# Voltage limit of a silver flake contact with a resin film

## Question

Two mirror-image flakes in a model silver-filled adhesive meet through a thin resin film that passes current by tunnelling. The remote ends of the flakes are held at $T_0=$ 300 K and at the potentials $+V/2$ and $-V/2$. Find the voltage $V$ at which the film reaches the resin's degradation temperature, assumed to be $T_d=$ 600 K.

**Premises**

- The state is steady, the sides of the flakes and the film's edge pass neither charge nor heat, and thermoelectric effects are left out.
- The flake metal obeys the Wiedemann–Franz law $\kappa=L\sigma T$, with the assumed Sommerfeld value $L=\pi^2k_B^2/(3e^2)=$ 2.44 × 10⁻⁸ V²/K². Here $\kappa$ and $\sigma$ are the thermal and electrical conductivities.
- Each film face is an equipotential and an isotherm. The film takes the voltage $V_f=fV$, with an assumed share $f=$ 0.9 at every voltage considered.
- Tunnelling releases no heat inside the film. Half of the power $IV_f$ appears in the metal at each face, where $I>0$ is the current.

The potential $\varphi$ is zero on the mirror plane, so the film faces lie at $\pm V_f/2$.

## Wrong attempt

**This attempt is wrong, and so is its answer.**

*Line 1.* The Wiedemann–Franz law is applied from one remote end to the other, film included:

$$LT^2+\varphi^2=LT_0^2+\frac{V^2}{4}\qquad\text{for all } -\frac V2\le\varphi\le\frac V2 .$$

*Line 2.* The temperature is highest where $\varphi=0$, so

$$T_{\max}^2=T_0^2+\frac{V^2}{4L}.$$

*Line 3.* Setting $T_{\max}=T_d$ gives

$$V_{\text{wrong}}=2\sqrt{L\,(T_d^2-T_0^2)} .$$

The attempt therefore answers 0.162 V **(wrong)**.

## The symptom: energy from nowhere

The answer can be checked by an energy balance on the film. In the metal, the current density is $\mathbf J=-\sigma\nabla\varphi$ and the heat flux is $\mathbf q=-L\sigma T\,\nabla T$. The total energy flux is therefore

$$\mathbf q+\varphi\mathbf J=-\sigma\nabla w,\qquad w=\frac{LT^2+\varphi^2}{2}. \tag{1}$$

Conservation of charge and energy gives

$$\nabla\cdot(\sigma\nabla\varphi)=0,\qquad \nabla\cdot(\sigma\nabla w)=0. \tag{2}$$

Take the flake on the positive side. Both $\varphi$ and $w$ are constant on its remote end and on its film face, and neither has a flux through the sides. Choose $a$ and $b$ so that $u=w-a-b\varphi$ vanishes on those two surfaces. Multiplying $\nabla\cdot(\sigma\nabla u)=0$ by $u$ and integrating over the flake's volume gives $\int\sigma|\nabla u|^2\,d^3r=0$. Hence $u=0$, and

$$w=a+b\varphi. \tag{3}$$

By (1) and (3) the energy flux is $b\mathbf J$, so the power $bI$ flows from this flake into the film.

By the premises the film has no internal heat source and an insulated edge, and by mirror symmetry its two faces are equally hot, so the film is isothermal. If the film were at the temperature $T_{\max}$ of line 2, its faces would be too, with $L(T_{\max}^2-T_0^2)=V^2/4$. The slope of $w$ between the face and the remote end would then be

$$b=\frac{w_{\text{end}}-w_{\text{face}}}{(V-V_f)/2}
=\frac{-V_f^2/8}{(V-V_f)/2}
=-\frac{f^2V}{4(1-f)} .$$

The negative sign means that energy leaves the film. By mirror symmetry the other flake receives the same power, so the film would emit

$$P_{\text{out}}=\frac{f^2}{2(1-f)}\,IV .$$

For the assumed share this is 4.05 times the whole electrical input $IV$. A film in a steady state has zero net energy output, so the wrong answer violates energy conservation.

## The faulty line

Line 1 is at fault. It carries the metal's relation between temperature and potential through the film, from $\varphi=V_f/2$ to $\varphi=-V_f/2$. That step needs $\kappa=L\sigma T$ inside the film, whereas the premises grant this law to the flake metal and place the tunnelling heat at the faces. Line 2 then uses $\varphi=0$, a potential that no point of the metal has.

## Mended derivation

**Step 1: energy balance at the film.** The metal at the positive face receives the heat $IV_f/2$ from tunnelling, and this heat flows away from the film. The current carries the electrical power $\varphi I=IV_f/2$ towards the same face. The two flows are equal and opposite, so the net energy flow $bI$ vanishes and $b=0$.

**Step 2: temperature in the metal.** With $b=0$, equation (3) makes $w$ constant in the flake. Its value at the remote end fixes the constant:

$$LT^2+\varphi^2=LT_0^2+\frac{V^2}{4},\qquad \frac{V_f}{2}\le\varphi\le\frac V2. \tag{4}$$

The range of $\varphi$ follows from the maximum principle for the first equation in (2). Mirror symmetry gives the same temperatures in the other flake.

**Step 3: the hottest place.** In (4) the temperature is highest where $\varphi$ is smallest, which is at the film face. The film has no internal heat source, an insulated edge and two faces at the same temperature, so it has that temperature throughout. Therefore

$$\boxed{T_{\max}^2=T_0^2+\frac{V^2-V_f^2}{4L}=T_0^2+\frac{(1-f^2)V^2}{4L}} \tag{5}$$

No dimension of the flakes entered the derivation, so at given $V$ and $f$ the result is independent of their shape. For $f=0$ it becomes the law of the purely metallic contact, $T_{\max}^2=T_0^2+V^2/(4L)$.

**Step 4: the voltage limit.** Setting $T_{\max}=T_d$ in (5) gives

$$V_{\text{limit}}=2\sqrt{\frac{L\,(T_d^2-T_0^2)}{1-f^2}} . \tag{6}$$

For the model contact, **the voltage limit is 0.373 V**. Of this voltage, 0.335 V falls across the film and 0.0373 V across the two flakes together.

## Size of the error

Line 3 and equation (6) give

$$\frac{V_{\text{wrong}}}{V_{\text{limit}}}=\sqrt{1-f^2}.$$

For the model contact this ratio is 0.436, so the wrong attempt understates the voltage limit by 56.4 %. The temperatures at the two voltages follow from line 2 and equation (5):

| Applied voltage | $T_{\max}$ by the wrong attempt | $T_{\max}$ by equation (5) |
|---|---:|---:|
| 0.162 V | 600 K | 376 K |
| 0.373 V | 1229 K | 600 K |

At the voltage that the wrong attempt names as the limit, the film is still 224 K below the assumed degradation temperature. At the mended limit, the wrong attempt overstates the film temperature by 629 K.

Line 2 of the wrong attempt gives a higher $T_{\max}$ than equation (5) at every nonzero voltage, as the plot against $V$ shows for $T_0=$ 300 K and $f=$ 0.9. The two curves start together at $T_0$ and draw apart as the voltage rises, so the wrong one crosses $T_d=$ 600 K at 0.162 V and the mended one only at 0.373 V.

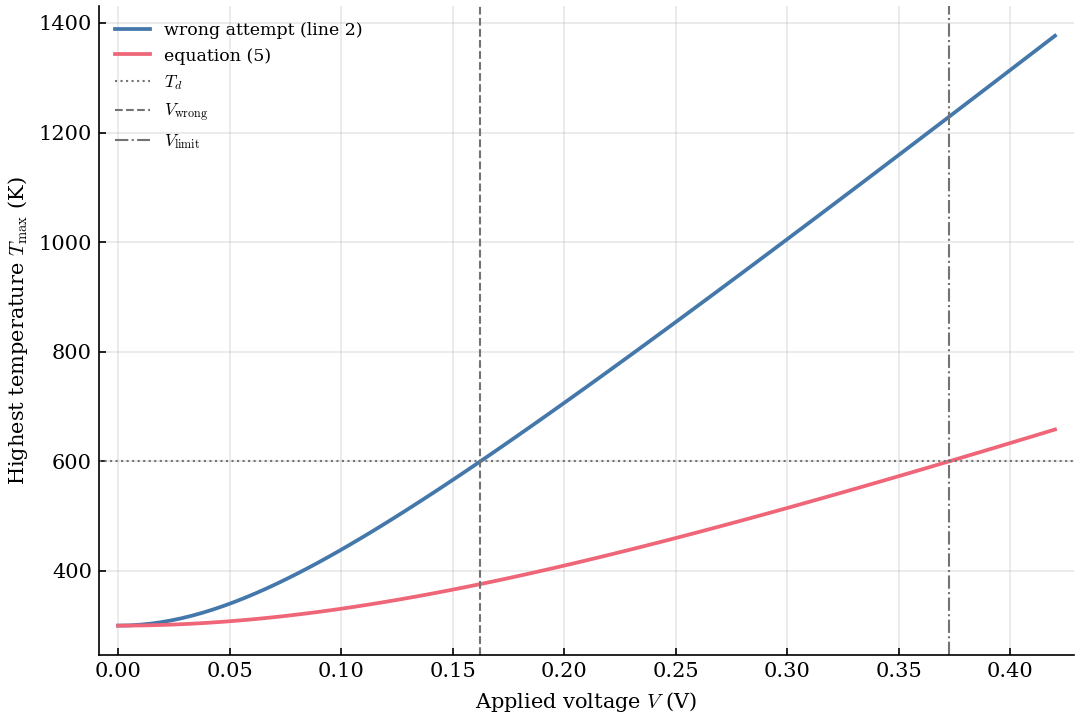

